\section*{The optimal damping step: monotone descent and response to a change of parameters}

\subsection*{Statement}

Let $N$ electrons occupy $M>N$ orthonormal spin orbitals at fixed nuclei. The one-electron matrix is $h$, and the repulsion integrals are $(ij|kl)$, where $i,j$ belong to one electron and $k,l$ to the other. For a Hermitian density matrix $D$ the electronic Hartree--Fock energy and the Fock matrix are
\begin{equation}\label{eq:hf}
\begin{gathered}
E(D)=\mathrm{Tr}\,hD+\tfrac12\mathrm{Tr}\,G(D)D,\qquad F(D)=h+G(D),\\
G(D)_{ij}=\sum_{kl}\big[(ij|kl)-(il|kj)\big]D_{lk}.
\end{gathered}
\end{equation}
The energy is taken on the convex set $\mathcal K$ of matrices with $0\le D\le1$ and $\mathrm{Tr}\,D=N$. An \emph{aufbau projector} of a Hermitian matrix projects on $N$ orthonormal eigenvectors with the lowest eigenvalues. The \emph{core guess} is the aufbau projector of $h$. A \emph{Fock build} is one evaluation of $G$.

A damping step starts from $\tilde D\in\mathcal K$, takes an aufbau projector $D$ of $F(\tilde D)$ as its target, and moves to $\tilde D+\lambda\Delta$, with $\Delta=D-\tilde D$ and $0\le\lambda\le1$. The following statements hold.

(i) The energy along the step is a parabola,
\begin{equation}\label{eq:par}
\begin{gathered}
E(\tilde D+\lambda\Delta)=E(\tilde D)+s\lambda+\tfrac12c\lambda^2,\\
s=\mathrm{Tr}\,F(\tilde D)\Delta\le0,\qquad c=\mathrm{Tr}\,\big[F(D)-F(\tilde D)\big]\Delta .
\end{gathered}
\end{equation}

(ii) The optimal step $\lambda_*$ and its gain $W=E(\tilde D)-E(\tilde D+\lambda_*\Delta)$ are
\begin{equation}\label{eq:opt}
\begin{aligned}
\lambda_*&=-s/c, & W&=s^2/(2c) &&\text{if } c>-s,\\
\lambda_*&=1, & W&=-s-c/2 &&\text{if } c\le-s .
\end{aligned}
\end{equation}
For $s<0$ this reads $\lambda_*=|s|/\max(c,|s|)$, and $W\ge\lambda_*|s|/2>0$.

(iii) The slope $s$ vanishes if and only if $\tilde D$ obeys the \emph{extended aufbau condition}: for some $\mu$,
\begin{equation}\label{eq:auf}
\tilde D=\Pi_{<\mu}+X,\qquad 0\le X\le\Pi_\mu ,
\end{equation}
where $\Pi_{<\mu}$ and $\Pi_\mu$ project on the eigenvectors of $F(\tilde D)$ with eigenvalues below $\mu$ and equal to $\mu$.

(iv) Repeated optimal steps lower the energy monotonically, at one Fock build per step, the same number as for $\lambda=1$. Either the iteration stops at $s=0$, or $s$ tends to zero and every accumulation point obeys \eqref{eq:auf}.

\subsection*{A question of response, and its answer}

Take a minimal-basis model of the $\pi$ electrons of CO. Each atom carries one $2p_x$ and one $2p_y$ orbital, and the $\sigma$ electrons are frozen and absorbed in $h$, so that $M=8$ and $N=4$. The orbitals are taken as orthonormal with zero differential overlap: $(ij|kl)=\delta_{ij}\delta_{kl}\gamma_{ik}$, where $\gamma_{ik}=U$ on one atom and $\gamma_{ik}=V$ between the atoms. The matrix $h$ consists of four equal blocks, one for each direction and spin. In the order (O, C), with Pauli matrices $\sigma_x$ and $\sigma_z$, a block is $-t\sigma_x-d\sigma_z$. Thus $t$ couples the atoms, and the oxygen level lies $2d$ below the carbon level.

The assumed parameters are $t=3$ eV, $d=7$ eV, $U=18$ eV and $V=9$ eV. All numbers below belong to this model.

How does the first step from the core guess respond when one parameter or condition is changed by a small amount? The signs are as follows; in changes 2 to 5 the starting matrix is held fixed.

\begin{center}
\begin{tabular}{llccc}
\hline
 & Change & $\lambda_*$ & $|s|$ & $W$\\
\hline
1 & constant added to all levels & $0$ & $0$ & $0$\\
2 & coupling $t$ lowered & $-$ & $-$ & $-$\\
3 & level difference $2d$ raised & $+$ & $-$ & $-$\\
4 & on-site repulsion $U$ raised & $-$ & $+$ & $+$\\
5 & intersite repulsion $V$ raised & $+$ & $-$ & $+$\\
6 & guess made less polar & $+$ & $-$ & $-$\\
7 & $t$ lowered, core guess rebuilt & $-$ & $+$ & $-$\\
\hline
\end{tabular}
\end{center}

Change 8 replaces $\lambda_*$ by another step length. It reduces the gain quadratically in the difference, and at $\lambda=1$ it turns the gain into a loss.

\subsection*{Proof of the statement}

\emph{The parabola.} The map $G$ is linear, and $(ij|kl)=(kl|ij)$ gives $\mathrm{Tr}\,G(A)B=\mathrm{Tr}\,G(B)A$. The two cross terms in \eqref{eq:hf} are therefore equal, and
\begin{equation}
E(\tilde D+\lambda\Delta)=E(\tilde D)+\lambda\,\mathrm{Tr}\big[h+G(\tilde D)\big]\Delta+\tfrac12\lambda^2\,\mathrm{Tr}\,G(\Delta)\Delta .
\end{equation}
Since $G(\Delta)=F(D)-F(\tilde D)$, this is the parabola \eqref{eq:par}. Convexity keeps the whole segment in $\mathcal K$.

\emph{The slope.} Work in the eigenbasis of $F(\tilde D)$ that defines $D$, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$. The diagonal elements $w_i$ of $\tilde D$ lie between 0 and 1 and sum to $N$. Choose $\mu$ with $\varepsilon_N\le\mu\le\varepsilon_{N+1}$. Because $\mathrm{Tr}\,\Delta=0$, the number $\mu$ may be subtracted from every eigenvalue:
\begin{equation}\label{eq:slope}
s=-\sum_{i\le N}(\mu-\varepsilon_i)(1-w_i)-\sum_{i>N}(\varepsilon_i-\mu)\,w_i .
\end{equation}
No term of either sum is negative, so $s\le0$. This completes (i).

If $s=0$, every term vanishes, so $w_i=1$ below $\mu$ and $w_i=0$ above $\mu$. A positive semidefinite matrix with a zero diagonal element is zero in that row and column. Applied to $1-\tilde D$ and to $\tilde D$, this gives \eqref{eq:auf}. Conversely, \eqref{eq:auf} with $\mathrm{Tr}\,\tilde D=N$ implies $\varepsilon_N\le\mu\le\varepsilon_{N+1}$ and makes every term of \eqref{eq:slope} vanish. This proves (iii). If $\varepsilon_N<\varepsilon_{N+1}$, the condition reduces to $\tilde D=D$.

\emph{The step.} The derivative of the parabola is $s+c\lambda$. If $c>-s$, then $c>0$, and the derivative vanishes at $-s/c<1$, where the gain is $s^2/(2c)=\lambda_*|s|/2$. If $c\le-s$, then $s+c\lambda\le s(1-\lambda)\le0$ on the whole interval. The end point is then a minimum, with gain $|s|-c/2\ge|s|/2$. This proves (ii).

\emph{The iteration.} Suppose $F(\tilde D)$ and $E(\tilde D)$ are known. One Fock build gives $F(D)$, and $s$ and $c$ follow as traces. The next energy follows from \eqref{eq:par}, and by linearity the next Fock matrix is
\begin{equation}
F(\tilde D+\lambda_*\Delta)=(1-\lambda_*)F(\tilde D)+\lambda_*F(D),
\end{equation}
so no further build is needed. Since $\mathcal K$ is compact, $E$ is bounded below and $c\le C$ for some constant $C>0$. By \eqref{eq:opt} each step gains at least $\tfrac12\min(|s|,s^2/C)$. The gains have a finite sum, so $s\to0$. Finally, $s$ is the sum of the $N$ lowest eigenvalues of $F(\tilde D)$ minus $\mathrm{Tr}\,F(\tilde D)\tilde D$, a continuous function of $\tilde D$. It therefore vanishes at every accumulation point, which proves (iv).

\subsection*{The step in the CO model}

The core guess consists of four equal real blocks, and the iteration preserves this form. Write a block of $\tilde D$ as $\tfrac12(1+x\sigma_x+z\sigma_z)$ and set $\mathbf r=(x,z)$. The occupations are $(1\pm|\mathbf r|)/2$, so the allowed matrices fill the disc $|\mathbf r|\le1$, with the projectors on its rim. Oxygen holds $2(1+z)$ of the $\pi$ electrons. The model integrals give $G(D)_{ij}=\delta_{ij}\sum_k\gamma_{ik}D_{kk}-\gamma_{ij}D_{ij}$, and \eqref{eq:hf} becomes
\begin{equation}\label{eq:model}
\begin{gathered}
E=3U+4\big[V-tx-dz+\tfrac12(az^2-bx^2)\big],\\
a=\tfrac32(U-V)-b,\qquad b=V/2 .
\end{gathered}
\end{equation}
Here $a=9.0$ eV resists charge transfer, while the exchange coefficient $b=4.5$ eV favours a large bond order. A block of the Fock matrix is
\begin{equation}\label{eq:field}
\tfrac32(U+V)+b-f_x\sigma_x-f_z\sigma_z,\qquad f_x=t+bx,\qquad f_z=d-az .
\end{equation}
Let $\mathbf f=(f_x,f_z)$ have length $f>0$. The orbital gap is $2f$, and the target is the point $\mathbf f/f$ on the rim. With the chord $\mathbf u=\mathbf f/f-\mathbf r$, the traces in \eqref{eq:par} are
\begin{equation}\label{eq:sc}
s=-4\,\mathbf f\cdot\mathbf u,\qquad c=4\,(au_z^2-bu_x^2).
\end{equation}

Now let the start be a projector, $\mathbf r=(x_0,z_0)=(\cos\theta_0,\sin\theta_0)$, and write the target as $(\cos\theta_1,\sin\theta_1)$, with angles in radians. The core guess has $\tan\theta_0=d/t$. With $\omega=\theta_0-\theta_1$ and $\theta_m=(\theta_0+\theta_1)/2$, the chord is $\mathbf u=2\sin(\omega/2)\,(\sin\theta_m,-\cos\theta_m)$. Hence
\begin{equation}\label{eq:ang}
s=-8f\sin^2\frac\omega2,\qquad c=16\kappa\sin^2\frac\omega2,\qquad \kappa=a\cos^2\theta_m-b\sin^2\theta_m .
\end{equation}
For $\omega\ne0$ the step is damped when $2\kappa>f$, and then
\begin{equation}\label{eq:first}
\lambda_*=\frac{f}{2\kappa},\qquad W=\frac12\lambda_*|s|=\frac{2f^2}{\kappa}\sin^2\frac\omega2 .
\end{equation}
The step is thus set by the ratio of the gap to the stiffness $\kappa$ along the chord.

The assumed parameters give $\theta_0=1.166$, $\theta_1=-0.261$, $\theta_m=0.453$, $f=4.939$ eV and $\kappa=6.417$ eV. The first step has $\lambda_*=0.385$ and gains $W=3.255$ eV.

The lowest energy on the disc, $E_{\min}$, serves as reference. At fixed $z$ the energy \eqref{eq:model} is concave in $x$, and for $t>0$ it is lowest at $x=+\sqrt{1-z^2}$. Along this arc
\begin{equation}
\frac14\frac{\mathrm dE}{\mathrm dz}=-d+(a+b)z+\frac{tz}{\sqrt{1-z^2}}
\end{equation}
increases monotonically and has a single zero, $z=0.417$. Oxygen holds $2.83$ electrons there, against $3.84$ in the core guess and $1.48$ in the first target. The guess is too polar, and its target overshoots in the other direction. Iterating \eqref{eq:field}, \eqref{eq:sc} and \eqref{eq:opt} gives the following descent, with the energy taken before each step.

\begin{center}
\begin{tabular}{ccccc}
\hline
Step & $E-E_{\min}$ (eV) & $s$ (eV) & $c$ (eV) & $\lambda_*$\\
\hline
1 & $10.2351$ & $-16.9149$ & $43.9529$ & $0.385$\\
2 & $6.9804$ & $-6.2488$ & $-1.4330$ & $1.000$\\
3 & $0.0151$ & $-0.0279$ & $0.0482$ & $0.579$\\
4 & $0.0070$ & $-0.0071$ & $0.0003$ & $1.000$\\
\hline
\end{tabular}
\end{center}

The second step has negative curvature and takes the full length. After the fourth step the energy lies 0.076 meV above $E_{\min}$.

\subsection*{Prediction by reasoning}

A small change $\delta\mathbf f$ alters the length and direction of $\mathbf f$ by
\begin{equation}
\delta f=\cos\theta_1\,\delta f_x+\sin\theta_1\,\delta f_z,\qquad
f\,\delta\theta_1=\cos\theta_1\,\delta f_z-\sin\theta_1\,\delta f_x .
\end{equation}
Differentiating \eqref{eq:ang} and \eqref{eq:first} gives, to first order and on the damped branch,
\begin{equation}\label{eq:resp}
\begin{aligned}
\delta\ln\lambda_*&=\frac{\delta f}{f}-\frac{\cos^2\theta_m\,\delta a-\sin^2\theta_m\,\delta b}{\kappa}+\alpha\,(\delta\theta_0+\delta\theta_1),\\
\delta\ln|s|&=\frac{\delta f}{f}+\beta\,(\delta\theta_0-\delta\theta_1),
\end{aligned}
\end{equation}
where $\alpha=(a+b)\sin2\theta_m/(2\kappa)$ and $\beta=\cot(\omega/2)$. For a parameter $p$ define $L_p=\partial\ln\lambda_*/\partial p$ and $S_p=\partial\ln|s|/\partial p$. By \eqref{eq:first}, $\ln W$ responds with $L_p+S_p$. Put $\tau=-\tan\theta_1$. The model has $\tau=0.267$, $\alpha=0.827$ and $\beta=1.156$, so that
\begin{equation}\label{eq:order}
0<\tau<\alpha<\beta<1/\tau .
\end{equation}

\paragraph{1. A constant added to all levels.} Adding a multiple of the unit matrix to $h$ leaves all eigenvectors, and hence $\Delta$, unchanged. The constant drops out of $s$ because $\mathrm{Tr}\,\Delta=0$, and out of $c$ because $c$ contains a difference of Fock matrices. Step and gain are unchanged for a shift of any size.

\paragraph{2. Weaker coupling.} Lowering $t$ lowers $f_x$. The gap narrows, and the target turns further towards carbon, which lowers $\theta_m$ and raises $\kappa$. Both effects shorten the step. From \eqref{eq:resp},
\begin{equation}
L_t=(1+\alpha\tau)\frac{\cos\theta_1}{f},\qquad S_t=(1-\beta\tau)\frac{\cos\theta_1}{f}.
\end{equation}
Both are positive by \eqref{eq:order}, so $\lambda_*$, $|s|$ and $W$ fall together. The sizes are $L_t=0.239$ and $S_t=0.135$ per eV.

\paragraph{3. Larger level difference.} Raising $d$ makes $f_z$ less negative. The gap narrows, and the target turns towards the guess, which shortens the chord and lowers $\kappa$. Here
\begin{equation}
L_d=(\alpha-\tau)\frac{\cos\theta_1}{f},\qquad S_d=-(\beta+\tau)\frac{\cos\theta_1}{f}.
\end{equation}
Since $\alpha>\tau$, the lower stiffness outweighs the narrower gap, and the step grows. The slope shrinks in magnitude. The sum $L_d+S_d$ has the sign of $\alpha-\beta-2\tau$, which is negative, so the gain falls although $\lambda_*$ rises. The sizes are $L_d=0.110$ and $S_d=-0.278$ per eV.

\paragraph{4. Stronger on-site repulsion.} Raising $U$ gives $\delta a=\tfrac32\delta U$. In $\mathbf f$ this acts like lowering $d$ by $z_0\,\delta a$, and it also stiffens the parabola directly:
\begin{equation}
L_a=-z_0L_d-\frac{\cos^2\theta_m}{\kappa},\qquad S_a=-z_0S_d .
\end{equation}
Both terms of $L_a$ are negative and $S_a$ is positive, so the step shortens while the slope steepens. Per eV of $U$ the responses are $\tfrac32L_a=-0.340$ and $\tfrac32S_a=0.384$. They largely cancel in $W$ and leave a small increase.

\paragraph{5. Stronger intersite repulsion.} Raising $V$ gives $\delta a=-2\,\delta V$ and $\delta b=\tfrac12\delta V$. A larger $b$ acts in $\mathbf f$ like raising $t$ by $x_0\,\delta b$, and it softens the parabola:
\begin{equation}
L_b=x_0L_t+\frac{\sin^2\theta_m}{\kappa},\qquad S_b=x_0S_t .
\end{equation}
Both contributions to $L_V=-2L_a+\tfrac12L_b$ are positive, so the step grows. In $S_V=2z_0S_d+\tfrac12x_0S_t$ the negative first term prevails, because $z_0>x_0$ and $|S_d|>S_t$. The sizes are $L_V=0.516$ and $S_V=-0.485$ per eV, which again leave a small increase of $W$.

\paragraph{6. A less polar guess.} Turning the start along the rim gives $\delta\mathbf f=-(bz_0,\,ax_0)\,\delta\theta_0$. Together with the explicit terms of \eqref{eq:resp},
\begin{equation}
L_\theta=\alpha-bz_0L_t-ax_0L_d,\qquad S_\theta=\beta-bz_0S_t-ax_0S_d .
\end{equation}
Lowering $\theta_0$ raises both components of $\mathbf f$, which lengthens the step as in changes 2 and 3. This contribution, $bz_0L_t+ax_0L_d=1.377$, exceeds the opposing term $\alpha$, which comes from turning the chord towards the stiff $z$ direction. The chord also shortens, and $|s|$ falls. With $L_\theta=-0.549$ and $S_\theta=1.583$ per radian, the slope prevails and the gain falls.

\paragraph{7. Weaker coupling with a rebuilt core guess.} If the guess follows $h$, then $\delta\theta_0=-d\,\delta t/(t^2+d^2)$, and a weaker coupling makes it more polar. The total responses are
\begin{equation}
L_t'=L_t-\frac{d\,L_\theta}{t^2+d^2},\qquad S_t'=S_t-\frac{d\,S_\theta}{t^2+d^2},
\end{equation}
or $L_t'=0.305$ and $S_t'=-0.056$ per eV. The step shortens more than in change 2, and the response of the slope reverses its sign. The sum $L_t'+S_t'$ stays positive, so the gain still falls with $t$.

\paragraph{8. Another step length.} On the damped branch $s=-c\lambda_*$, so \eqref{eq:par} gives the gain at any $\lambda$ as
\begin{equation}\label{eq:fixed}
W(\lambda)=W\left[1-\left(\frac{\lambda}{\lambda_*}-1\right)^2\right].
\end{equation}
Half the optimal step keeps three quarters of the gain, and a step beyond $2\lambda_*$ raises the energy. By \eqref{eq:first} the undamped step does so when $\kappa>f$, which holds in the model.

\subsection*{Calculation}

For changes 2 to 7, let each energy parameter change by $0.1$ eV and the angle by $0.02$ rad. The prediction is the coefficient $L$, $S$ or $L+S$ times the change. The recalculation evaluates \eqref{eq:field}, \eqref{eq:sc} and \eqref{eq:opt} at the changed values, all of which stay on the damped branch. The table lists 100 times the change of each logarithm, which to first order is the change in percent.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{2}{c}{$\lambda_*$} & \multicolumn{2}{c}{$|s|$} & \multicolumn{2}{c}{$W$}\\
Change & pred. & recalc. & pred. & recalc. & pred. & recalc.\\
\hline
2: $t$ down & $-2.39$ & $-2.41$ & $-1.35$ & $-1.36$ & $-3.74$ & $-3.77$\\
3: $d$ up & $1.10$ & $1.15$ & $-2.78$ & $-2.80$ & $-1.69$ & $-1.65$\\
4: $U$ up & $-3.40$ & $-3.27$ & $3.84$ & $3.81$ & $0.43$ & $0.53$\\
5: $V$ up & $5.16$ & $5.42$ & $-4.85$ & $-4.89$ & $0.31$ & $0.54$\\
6: $\theta_0$ down & $1.10$ & $1.10$ & $-3.17$ & $-3.27$ & $-2.07$ & $-2.17$\\
7: $t$ down, rebuilt & $-3.05$ & $-3.11$ & $0.56$ & $0.53$ & $-2.49$ & $-2.58$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The predicted sizes agree with the recalculated ones to within a tenth for $\lambda_*$ and $|s|$ in all rows, and for $W$ in changes 2, 3, 6 and 7. In changes 4 and 5 the cancellation leaves $\ln W$ with less than a quarter of the response of $\ln\lambda_*$.

For change 8, the energy \eqref{eq:model} at the first target lies $5.06$ eV above that of the core guess, in agreement with \eqref{eq:fixed}, whereas the optimal step lowers it by $3.25$ eV with the same Fock build. Change 4 predicts that a smaller $U$ reduces the need for damping. Solving for $U$ with the other parameters fixed, the undamped step leaves the energy unchanged ($s=-c/2$) at $U=17.39$ eV and becomes the optimal step ($s=-c$) at $U=16.48$ eV.

The optimal and the undamped step gain the same energy up to $U=16.48$ eV and then part: the undamped gain falls steeply and turns into a loss beyond $17.39$ eV, while the optimal gain stays positive. The figure shows both gains for the first step from the core guess as functions of $U$, at fixed $t=3$ eV, $d=7$ eV and $V=9$ eV. The optimal gain is nearly flat around the assumed $U=18$ eV, where the shorter step and the steeper slope of change 4 largely cancel.

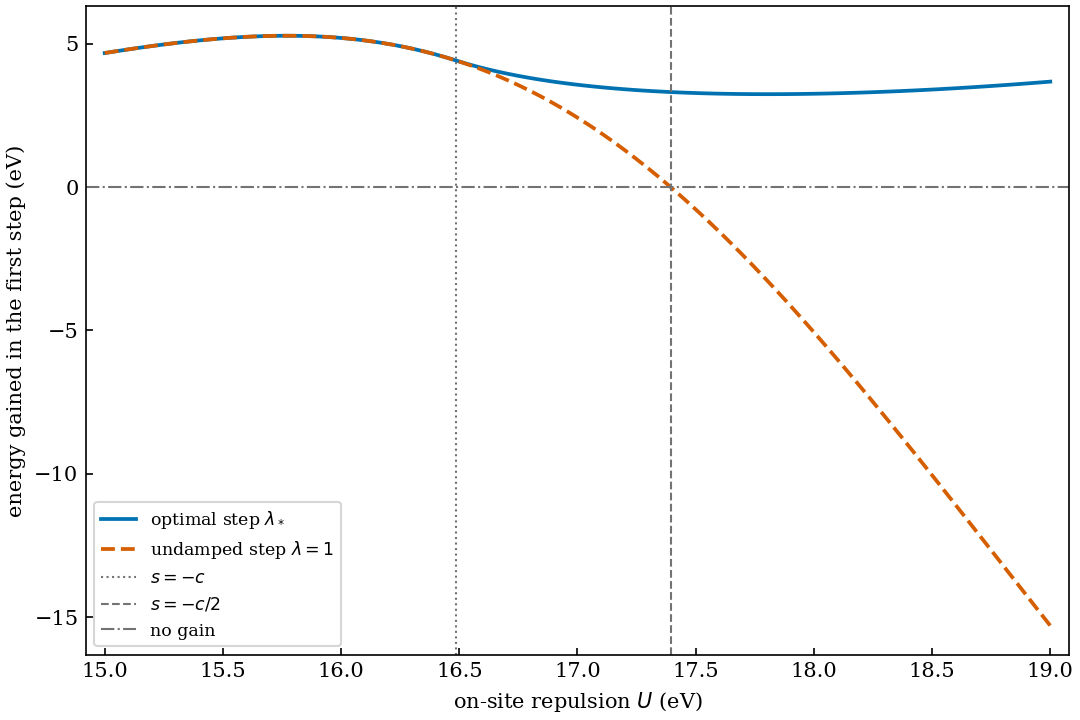

